\section{Short-circuit withstand time of a thermally thick die}

During a short circuit a transistor carries a large current at full drain bias, and its surface heats until some point reaches a critical temperature. For constant areal power $P$ released at the surface of a thermally thick die, the time to reach a critical rise $\Delta T$ is
\begin{equation}
t_{\mathrm{sc}}=\frac{\pi\,k\rho c\,\Delta T^{2}}{4P^{2}} ,
\label{eq:result}
\end{equation}
where $k$ is the thermal conductivity, $\rho$ the density and $c$ the specific heat per unit mass. This page derives the law, then bounds the effects of a finite die thickness and a finite heated width, and closes with a lateral MOSFET.

\section{Premises and conventions}

The coordinate $z$ points from the surface $z=0$ into the die. The temperature rise above the uniform initial temperature $T_0$ is $\theta=T-T_0$. The premises are:
\begin{enumerate}
\item Heat flow obeys Fourier's law with an isotropic, constant $k$; $\rho$ and $c$ are constant too.
\item The power per unit area $P$ is zero before $t=0$ and constant afterwards. It is released in the plane $z=0$, and all of it flows into the die.
\item The heated area is laterally uniform and unbounded, so $\theta$ depends on $z$ and $t$.
\item The die fills the half-space $z>0$, and $\theta$ and the heat flux vanish as $z\to\infty$. This is the meaning of ``thermally thick'' here.
\item The withstand time is the first time at which any point of the die reaches the rise $\Delta T$.
\end{enumerate}
Premises 3 and 4 are relaxed in later sections.

\section{From the heat balance to an equation for the flux}

The heat flux in the direction of increasing $z$ is $q=-k\,\partial\theta/\partial z$. Energy balance in a thin layer gives $\rho c\,\partial\theta/\partial t=-\partial q/\partial z$. With the diffusivity $D=k/(\rho c)$, these two relations combine to
\begin{equation}
\frac{\partial\theta}{\partial t}=D\,\frac{\partial^{2}\theta}{\partial z^{2}} .
\label{eq:heat}
\end{equation}
Differentiating \eqref{eq:heat} with respect to $z$ and multiplying by $-k$ shows that the flux obeys the same equation:
\begin{equation}
\frac{\partial q}{\partial t}=D\,\frac{\partial^{2}q}{\partial z^{2}},\qquad
q(0,t)=P,\qquad q(z,0)=0,\qquad q(\infty,t)=0 .
\label{eq:fluxproblem}
\end{equation}
The gain is that the surface condition now fixes the value of the unknown function instead of its slope.

\section{Solving for the flux}

The problem \eqref{eq:fluxproblem} contains no given length or time. We therefore seek a solution in which $z$ and $t$ enter through one dimensionless combination,
\begin{equation}
q(z,t)=P f(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}} .
\end{equation}
The chain rule gives
\begin{equation}
\frac{\partial q}{\partial t}=-\frac{P\eta}{2t}\,f'(\eta),\qquad
\frac{\partial^{2}q}{\partial z^{2}}=\frac{P}{4Dt}\,f''(\eta) .
\end{equation}
Inserting both into \eqref{eq:fluxproblem} and multiplying by $4t/P$ leaves an ordinary differential equation,
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .
\end{equation}
The condition at infinity covers both the initial state and the deep interior, since $\eta\to\infty$ in either case. A first integration gives $f'=-A\,e^{-\eta^{2}}$. A second one, with $f(0)=1$, gives $f=1-A\int_0^{\eta}e^{-u^{2}}du$. Because $\int_0^\infty e^{-u^2}du=\sqrt{\pi}/2$, the condition $f(\infty)=0$ requires $A=2/\sqrt{\pi}$. Hence
\begin{equation}
q(z,t)=P\,\mathrm{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right),\qquad
\mathrm{erfc}(\eta)=\frac{2}{\sqrt{\pi}}\int_{\eta}^{\infty}e^{-u^{2}}du .
\label{eq:flux}
\end{equation}

\section{Recovering the temperature}

Since $\partial\theta/\partial z=-q/k$ and $\theta$ vanishes at great depth, integration from $z$ to infinity gives
\begin{equation}
\theta(z,t)=\frac1k\int_z^{\infty}q(z',t)\,dz'
=\frac{2P\sqrt{Dt}}{k}\int_{\eta}^{\infty}\mathrm{erfc}(u)\,du .
\end{equation}
Integrate by parts, using $\frac{d}{du}\mathrm{erfc}(u)=-\frac{2}{\sqrt\pi}e^{-u^2}$. The boundary term at infinity vanishes, because for $u>0$
\begin{equation}
u\,\mathrm{erfc}(u)\le\frac{2}{\sqrt{\pi}}\int_u^\infty v\,e^{-v^2}dv=\frac{e^{-u^2}}{\sqrt{\pi}} .
\end{equation}
The result is
\begin{equation}
\theta(z,t)=\frac{2P\sqrt{Dt}}{k}\left[\frac{e^{-\eta^{2}}}{\sqrt{\pi}}-\eta\,\mathrm{erfc}(\eta)\right] .
\label{eq:profile}
\end{equation}

This function meets every condition. Its slope reproduces the flux \eqref{eq:flux}, so the surface receives $P$. It tends to zero for $t\to0$ and for $z\to\infty$. It also satisfies \eqref{eq:heat}: differentiating the integral for $\theta$ and using the flux equation gives $\partial\theta/\partial t=-(D/k)\,\partial q/\partial z$, which equals $D\,\partial^2\theta/\partial z^2$.

The solution is unique among functions that decay with depth fast enough for the following integrals to exist and the boundary term at infinity to vanish. Let $\delta$ be the difference of two such solutions. It starts from zero and has zero slope at $z=0$, so multiplication of its heat equation by $\delta$ and integration by parts give
\begin{equation}
\frac{d}{dt}\int_0^\infty\frac{\delta^{2}}{2}\,dz=-D\int_0^\infty\left(\frac{\partial\delta}{\partial z}\right)^{2}dz\le 0 .
\end{equation}
A non-negative integral that starts at zero and cannot grow stays zero, hence $\delta=0$.

\section{The square-root law and the withstand time}

At the surface $\eta=0$. With $\sqrt{D}/k=1/\sqrt{k\rho c}$, equation \eqref{eq:profile} becomes
\begin{equation}
\theta_s(t)=\theta(0,t)=2P\sqrt{\frac{t}{\pi k\rho c}} .
\label{eq:surface}
\end{equation}
The surface rise grows as the square root of time. The flux \eqref{eq:flux} is positive, so $\theta$ falls with depth and the surface is the hottest plane. Its rise increases steadily, so the critical value is first reached when $\theta_s(t_{\mathrm{sc}})=\Delta T$. Squaring \eqref{eq:surface} and solving for time gives \eqref{eq:result}.

Three consequences follow:
\begin{itemize}
\item Doubling $P$ divides the withstand time by four.
\item The material enters through the product $k\rho c$. A larger conductivity and a larger heat capacity per volume help in equal proportion.
\item The energy absorbed per area up to the critical time is
\begin{equation}
E_{\mathrm{sc}}=Pt_{\mathrm{sc}}=\frac{\pi k\rho c\,\Delta T^{2}}{4P} .
\end{equation}
It falls as $1/P$, so a critical energy measured at one power does not carry over to another.
\end{itemize}

The depth scale of the heated layer at the critical time is
\begin{equation}
\ell=\sqrt{Dt_{\mathrm{sc}}}=\frac{\sqrt{\pi}\,k\,\Delta T}{2P} .
\label{eq:ell}
\end{equation}
The heat capacity cancels from $\ell$.

\textbf{Energy check.} The stored heat per area must equal $Pt$. With $dz=2\sqrt{Dt}\,d\eta$, the profile gives
\begin{equation}
\rho c\int_0^\infty\theta\,dz=4Pt\int_0^\infty\!\!\int_\eta^\infty\mathrm{erfc}(u)\,du\,d\eta
=4Pt\int_0^\infty u\,\mathrm{erfc}(u)\,du=Pt .
\end{equation}
The middle step exchanges the order of integration, and the last integral equals $1/4$ by parts.

\section{How wide must the heated strip be?}

A lateral transistor heats a strip of finite width $w$ between its contacts. Let the strip occupy $|x|<w/2$, extend without limit along its length, and release $P$ uniformly. The surface outside it is insulated.

First write the planar result as a sum over earlier times. The time derivative of \eqref{eq:profile} is
\begin{equation}
r(z,t)=\frac{\partial\theta}{\partial t}=\frac{P\,e^{-z^{2}/(4Dt)}}{\sqrt{\pi k\rho c\,t}},
\qquad \theta(z,t)=\int_0^t r(z,s)\,ds .
\label{eq:kernel}
\end{equation}
Here $r(z,s)\,ds$ is the rise left after a time $s$ by the heat released during an interval $ds$. For a strip, this heat also spreads sideways. The lateral factor is
\begin{equation}
g(x,s)=\int_{-w/2}^{w/2}\frac{e^{-(x-x')^{2}/(4Ds)}}{\sqrt{4\pi Ds}}\,dx',\qquad
g(0,s)=\mathrm{erf}\!\left(\frac{w}{4\sqrt{Ds}}\right) .
\end{equation}
The function $r$ solves the heat equation in $z$ and $g$ solves it in $x$, so their product solves the two-dimensional equation. As $s\to0$, $g$ tends to 1 inside the strip and to 0 outside, which restricts the released heat to the strip.

The centre line is the hottest line of the strip, since a window of fixed width collects the most from a Gaussian when centred on its peak. Its rise is $\theta_c(t)=\int_0^t r(0,s)\,g(0,s)\,ds$. Substituting $s=u^{2}t$ gives
\begin{equation}
\frac{\theta_c(t)}{\theta_s(t)}=\int_0^1\mathrm{erf}\!\left(\frac{a}{u}\right)du,\qquad
a=\frac{w}{4\sqrt{Dt}} .
\label{eq:strip}
\end{equation}
For $0<u\le1$ the integrand lies between $\mathrm{erf}(a)$ and 1, and so does the ratio. Sideways spreading thus lowers the centre temperature by at most the fraction $1-\mathrm{erf}(a)$.

\section{How thick must the die be?}

Now let the die end at $z=L$, with its back face either held at $T_0$ or insulated. Return to uniform heating and write $\Phi(z,t)$ for the half-space profile \eqref{eq:profile}. Image planes at $z=2nL$ give
\begin{equation}
\theta_L(z,t)=\sum_{n=-\infty}^{\infty}\sigma^{|n|}\,\Phi(|z-2nL|,t),
\end{equation}
with $\sigma=-1$ for the fixed temperature and $\sigma=+1$ for the insulated face. Each term solves the heat equation inside the die. At $z=0$ the slopes of terms $n$ and $-n$ cancel, and the term $n=0$ supplies the flux $P$. At $z=L$ the terms $n$ and $1-n$ stand at equal distances. For $\sigma=-1$ their rises cancel, and for $\sigma=+1$ their slopes cancel. Both boundary conditions are therefore met.

In \eqref{eq:kernel}, the exponential at any time $s\le t$ is no larger than at $s=t$. This gives $\Phi(2nL,t)\le e^{-n^{2}L^{2}/(Dt)}\,\theta_s(t)$. Summing over the images and using $n^2\ge n$, we obtain
\begin{equation}
\left|\frac{\theta_L(0,t)}{\theta_s(t)}-1\right|\le
2\sum_{n=1}^{\infty}e^{-nL^{2}/(Dt)}=\frac{2}{e^{L^{2}/(Dt)}-1} .
\label{eq:thick}
\end{equation}
The back face changes the surface rise at $t_{\mathrm{sc}}$ by no more than a fraction $\varepsilon$ if
\begin{equation}
L\ge L_\varepsilon=\ell\,\sqrt{\ln\!\left(1+\frac{2}{\varepsilon}\right)} .
\label{eq:Lmin}
\end{equation}
For a heated strip, each image contribution at the centre line carries the additional factor $g(0,s)$, which lies between 0 and 1. The total correction therefore still has magnitude at most $\varepsilon\,\theta_s$.

\section{Numerical illustration: lateral MOSFET on a thick native substrate}

Consider a model lateral MOSFET of the $\beta$-Ga$_2$O$_3$ type, with channel and substrate of the same oxide. Its thermal parameters are assumed: $k=$ 15 W/(m\,K), $\rho=$ 6000 kg/m$^3$ and $c=$ 500 J/(kg\,K). The starting temperature is 300 K and the assumed critical temperature is 600 K, so $\Delta T=$ 300 K. The results belong to this model.

During the short circuit the drain bias is $V=$ 800 V, and the current per device width is $I_w=$ 50 mA/mm. The power is released uniformly over a strip of width $w=$ 40 $\mu$m, measured along the current. The areal power is
\begin{equation}
P=\frac{V I_w}{w},
\end{equation}
which equals 1.00 × 10⁵ W/cm$^2$. Equation \eqref{eq:result} then gives a withstand time of

\begin{center}
$t_{\mathrm{sc}}=$ 3.18 $\mu$s,
\end{center}

and the absorbed energy is $E_{\mathrm{sc}}=$ 0.318 J/cm$^2$.

The two geometric premises can now be tested. The depth scale \eqref{eq:ell} is $\ell=$ 3.99 $\mu$m, so $a=w/(4\ell)=$ 2.51. The lower bound on the centre-line ratio is $\mathrm{erf}(a)=$ 0.99961, and the integral \eqref{eq:strip} gives 0.99998. For a tolerance $\varepsilon=$ 0.001, equation \eqref{eq:Lmin} requires a thickness of at least 11.0 $\mu$m, and the model substrate has 500 $\mu$m. With both corrections included, the centre-line rise at $t_{\mathrm{sc}}$ lies between 299.7 K and 300.3 K.

How much would a narrower heated strip delay the critical temperature? The plot compares the planar surface rise \eqref{eq:surface} with the centre-line rise from \eqref{eq:strip} for strips 10 $\mu$m and 5 $\mu$m wide on a thermally thick die, with the material parameters above and the areal power held at 1.00 × 10⁵ W/cm$^2$. All three curves start together, but sideways spreading then makes the wider of the two strips reach $\Delta T$ later than the planar law predicts, and keeps the narrower one below $\Delta T$ throughout the plotted time.

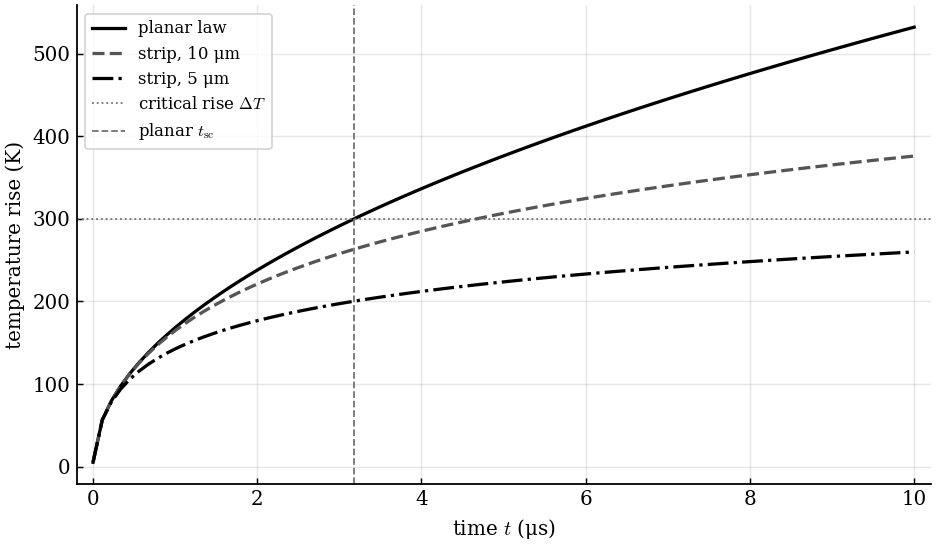

